\section*{Space-charge-limited surface leakage across a coplanar gap}

A thin conducting sheet on an insulating surface joins two coplanar contacts. Carriers injected into the sheet produce a field that spreads through the dielectrics above and below it. The current therefore follows from a two-dimensional potential problem with a nonlinear condition on the gap. This section solves that problem in closed form and obtains the leakage current per unit width, together with the field and charge along the gap.

\subsection*{Premises and conventions}

The sheet lies in the plane $y=0$ and all quantities are uniform along the width $W$. The cathode occupies $x<0$ at potential $\varphi=0$. The anode occupies $x>L$ at $\varphi=V>0$. The sheet fills the gap $0<x<L$. The half-space $y>0$ has absolute permittivity $\epsilon_1$, and the half-space $y<0$ has $\epsilon_2$; both are isotropic and free of charge. The further premises are as follows.

\begin{enumerate}
\item The sheet has zero thickness and no traps. Its net charge is that of the injected electrons, with number density $n(x)\ge 0$ per area.
\item The current is steady and carried by drift in the sheet alone, with constant mobility $\mu$. Diffusion is set to zero.
\item The cathode supplies electrons freely, so that the lateral field vanishes at its edge: $\partial\varphi/\partial x\to0$ as $x\to0^+$ on the gap.
\item The potential is bounded and its gradient tends to zero at infinity. The gradient is continuous up to the contacts and the gap, except at the two edges, where it grows no faster than the inverse square root of the distance to the edge.
\end{enumerate}

The current $I$ denotes the positive magnitude of the electron current from cathode to anode.

\subsection*{From the sheet current to a boundary condition}

The potential is continuous across $y=0$, so both half-spaces share the same boundary values. A bounded harmonic function in a half-plane is fixed by its boundary values. Hence $\varphi(x,-y)=\varphi(x,y)$, even if $\epsilon_1\neq\epsilon_2$, and it suffices to treat $y>0$. Define, at $y=0^+$,
\begin{equation}
u=\frac{\partial\varphi}{\partial x},\qquad
w=\frac{\partial\varphi}{\partial y}.
\end{equation}
The normal electric field is $-w$ just above the sheet and $+w$ just below it. Gauss's law equates the jump of the normal displacement to the sheet charge $-qn$, where $q$ is the elementary charge:
\begin{equation}
-\epsilon_1 w-\epsilon_2 w=-qn
\quad\Longrightarrow\quad
qn=(\epsilon_1+\epsilon_2)\,w .
\end{equation}
Electrons drift towards higher potential with velocity $\mu u$. The current per width is therefore
\begin{equation}
\frac{I}{W}=qn\mu u=\mu(\epsilon_1+\epsilon_2)\,uw .
\end{equation}
In steady state $I/W$ is the same at every $x$ in the gap. The boundary conditions become
\begin{equation}
uw=\kappa\equiv\frac{I}{W\mu(\epsilon_1+\epsilon_2)}\quad(0<x<L),
\qquad
u=0\quad(x<0\ \text{or}\ x>L).
\end{equation}
The second condition holds because each contact is an equipotential. For $I>0$ the constant $\kappa$ is positive, and $n\ge0$ then requires $w>0$ and $u>0$ on the gap.

\subsection*{A linear problem for the squared field}

Let $z=x+iy$. Since $\varphi$ is harmonic, the function
\begin{equation}
f(z)=\frac{\partial\varphi}{\partial x}-i\frac{\partial\varphi}{\partial y}
\end{equation}
is analytic for $y>0$. On the real axis its square is
\begin{equation}
f^2=u^2-w^2-2iuw .
\end{equation}
The nonlinear condition on $uw$ is thus a linear condition on $f^2$:
\begin{equation}
\operatorname{Im}f^2=
\begin{cases}
-2\kappa, & 0<x<L,\\
0, & x<0\ \text{or}\ x>L.
\end{cases}
\end{equation}

To find a particular solution, introduce
\begin{equation}
t=\frac{L}{z-L},\qquad 1+t=\frac{z}{z-L}.
\end{equation}
For $y>0$ one has $\operatorname{Im}t=-Ly/|z-L|^2<0$, so $1+t$ lies in the lower half-plane. The principal logarithm $\ln(1+t)$ is analytic there. On the contacts $1+t>0$, and its imaginary part is zero. On the gap $1+t$ is negative and is approached from below, so the imaginary part is $-\pi$. The function $(2\kappa/\pi)\ln(1+t)$ therefore has the required imaginary part on each interval.

The difference
\begin{equation}
G(z)=f^2(z)-\frac{2\kappa}{\pi}\ln(1+t)
\end{equation}
is real on the real axis apart from the points $0$ and $L$. By the Schwarz reflection principle it extends to an analytic function on the whole plane without these two points. Premise 4 bounds $f^2$ near an edge by a constant divided by the distance, and the logarithm grows more slowly. Hence $G$ has at most simple poles at $0$ and $L$, with real residues $a$ and $b$. After subtraction of the poles, the remainder is entire and tends to zero at infinity, so it vanishes by Liouville's theorem. This gives
\begin{equation}
f^2=\frac{2\kappa}{\pi}\ln\frac{z}{z-L}+\frac{a}{z}+\frac{b}{z-L}.
\end{equation}

\subsection*{Fixing the two residues}

On both contacts $u=0$, so $f^2=-w^2\le0$. Just to the left of $x=0$, a negative $a$ would make $a/x$ tend to $+\infty$ and outweigh the logarithm, contrary to this sign. Hence $a\ge0$. Just to the right of $x=0$, a positive $a$ would make $u^2-w^2\to+\infty$, and thus $u\to\infty$, contrary to the injection condition. Therefore $a=0$.

At large $|z|$,
\begin{equation}
f^2=\left(\frac{2\kappa L}{\pi}+b\right)\frac1z+O(z^{-2}).
\end{equation}
If the bracket were nonzero, $f^2$ would be positive far out on one of the contacts. The sign condition thus requires $b=-2\kappa L/\pi$, and
\begin{equation}
f^2=\frac{2\kappa}{\pi}\bigl[\ln(1+t)-t\bigr].
\end{equation}

\subsection*{The square root and the signs of the fields}

A valid field requires an analytic square root of this expression for $y>0$. Integration along the straight path $\tau=ts$ with $0\le s\le1$ gives
\begin{equation}
t-\ln(1+t)=\int_0^t\frac{\tau\,d\tau}{1+\tau}=M(t)\,t^2,\qquad
M(t)=\int_0^1\frac{s\,ds}{1+ts}.
\end{equation}
For $\operatorname{Im}t<0$ the imaginary part of $1/(1+ts)$ is $-s\operatorname{Im}t/|1+ts|^2$, which is positive for $s>0$. Thus $\operatorname{Im}M>0$, so $M$ has no zero and its principal square root is analytic. The field is
\begin{equation}
f=i\,t\,\sqrt{\frac{2\kappa}{\pi}}\,\sqrt{M(t)} .
\end{equation}

The sign follows from the gap. There $t<-1$, and the boundary value of $M$ is $(t-\ln|1+t|+i\pi)/t^2$, whose imaginary part is positive. Its principal root has positive real and imaginary parts. Multiplication by $it=-i|t|$ then gives $\operatorname{Re}f>0$ and $\operatorname{Im}f<0$, hence $u>0$ and $w>0$. The opposite root would give a negative electron density. On the contacts $1+ts>0$ for $0\le s\le1$, so $M$ is positive, $f$ is imaginary and $u=0$, as required.

\subsection*{Relating the current to the voltage}

For large $|z|$ one has $t=L/z+O(z^{-2})$ and $M\to1/2$, so
\begin{equation}
f=i\sqrt{\frac{\kappa}{\pi}}\,\frac{L}{z}+O(z^{-2}).
\end{equation}
The potential difference between the contacts is the real part of the integral of $f$ along any path in the upper half-plane from cathode to anode. Take the semicircle $z=Re^{i\theta}$, with $\theta$ running from $\pi$ to $0$. On it $\int dz/z=-i\pi$, while the contribution of the remainder is $O(1/R)$. As $R\to\infty$,
\begin{equation}
V=\operatorname{Re}\left[i\sqrt{\frac{\kappa}{\pi}}\,L\,(-i\pi)\right]
=L\sqrt{\pi\kappa}.
\end{equation}
It follows that $\kappa=V^2/(\pi L^2)$. With the definition of $\kappa$, the leakage current per width is
\begin{equation}
\boxed{\;\frac{I}{W}=\frac{(\epsilon_1+\epsilon_2)\,\mu V^2}{\pi L^2}\;}
\end{equation}
Under the stated premises, doubling both the voltage and the gap leaves the current per width unchanged.

\subsection*{Field and charge along the gap}

Let $\xi=x/L$. On the gap $t=-1/(1-\xi)$ and $|1+t|=\xi/(1-\xi)$. The real part of $f^2$ is then $u^2-w^2=2\kappa A$, where
\begin{equation}
A(\xi)=\frac1\pi\left[\ln\frac{\xi}{1-\xi}+\frac1{1-\xi}\right].
\end{equation}
Combining this with $uw=\kappa$ and the positive signs gives
\begin{equation}
u=\frac{V}{\sqrt\pi\,L}\sqrt{\sqrt{1+A^2}+A},\qquad
qn=(\epsilon_1+\epsilon_2)\frac{V}{\sqrt\pi\,L}\sqrt{\sqrt{1+A^2}-A}.
\end{equation}
At the cathode edge $A\to-\infty$. Since $\sqrt{1+A^2}+A=1/(\sqrt{1+A^2}-A)$, the field $u$ tends to zero there, which confirms the injection condition.

Near the anode edge $A$ is dominated by $1/[\pi(1-\xi)]$, and
\begin{equation}
u\simeq\frac{V}{\pi}\sqrt{\frac{2}{L(L-x)}}\qquad(x\to L^-).
\end{equation}
For comparison, remove the injected charge at the same voltage. Then $w=0$ on the gap, so $f^2$ is real on the whole real axis apart from the edges. The same arguments of reflection and sign at infinity leave $f^2=C/[z(L-z)]$ with a positive constant $C$. Since $\int_0^L dx/\sqrt{x(L-x)}=\pi$, the voltage fixes $\sqrt C=V/\pi$, and the charge-free field is
\begin{equation}
u_0=\frac{V}{\pi\sqrt{x(L-x)}} .
\end{equation}
The ratio $u/u_0$ tends to $\sqrt2$ at the anode edge. In this model, space charge removes the singularity of the lateral field on the gap side of the cathode edge and strengthens that at the anode edge by the factor $\sqrt2$.

The comparison of $u$ with the charge-free field $u_0$ at the same voltage is plotted along the gap, with both fields in units of $V/L$, so that the curves hold for any $V$ and $L$. Towards the cathode edge $u$ falls while $u_0$ rises steeply; towards the anode edge both rise, and $u$ lies above $u_0$.

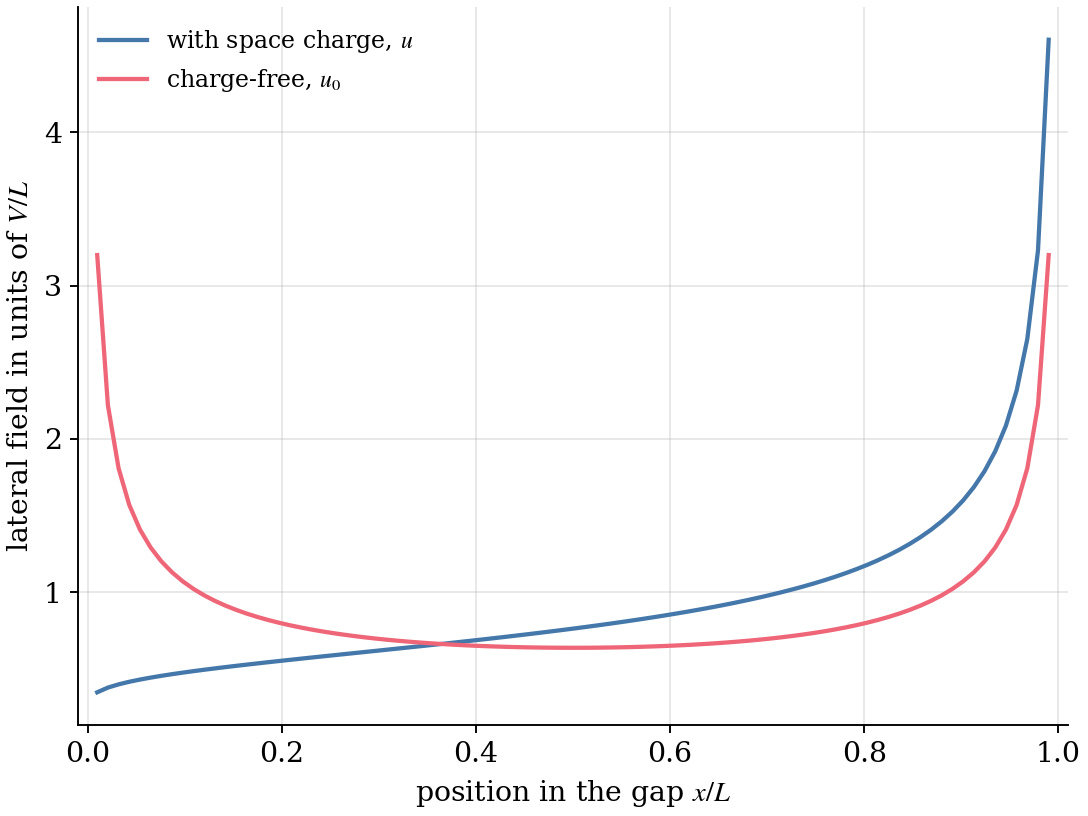

\subsection*{Illustration: a mesa isolation gap on GaN in air}

Consider a gap of length $L=$ 5 $\mu$m at $V=$ 100 V. The mesa edges are modelled as coplanar half-plane contacts, and the etched surface carries a trap-free sheet with an assumed mobility of 0.01 cm$^2$/(V\,s). Air is assigned an assumed relative permittivity of 1. For GaN the compiled static dielectric constant parallel to $c$ is 10.4 at 300 K (Ioffe Institute). The model takes the lower half-space as isotropic with this value.

Let $\epsilon_0$ be the vacuum permittivity. The sum of the permittivities is $\epsilon_1+\epsilon_2=\epsilon_0\,($1$\,+\,$10.4$)$, and the boxed result gives
\begin{equation}
\frac{I}{W}=12.9\ \mathrm{mA/m},
\end{equation}
which is the same number in $\mu$A/mm. At the middle of the gap $A=$ 0.637. The lateral field has magnitude 15.2 V/$\mu$m, and the injected sheet charge has magnitude 0.844 mC/m$^2$. Their product with the mobility reproduces the current per width. Because the mobility is assumed, this leakage belongs to the model gap.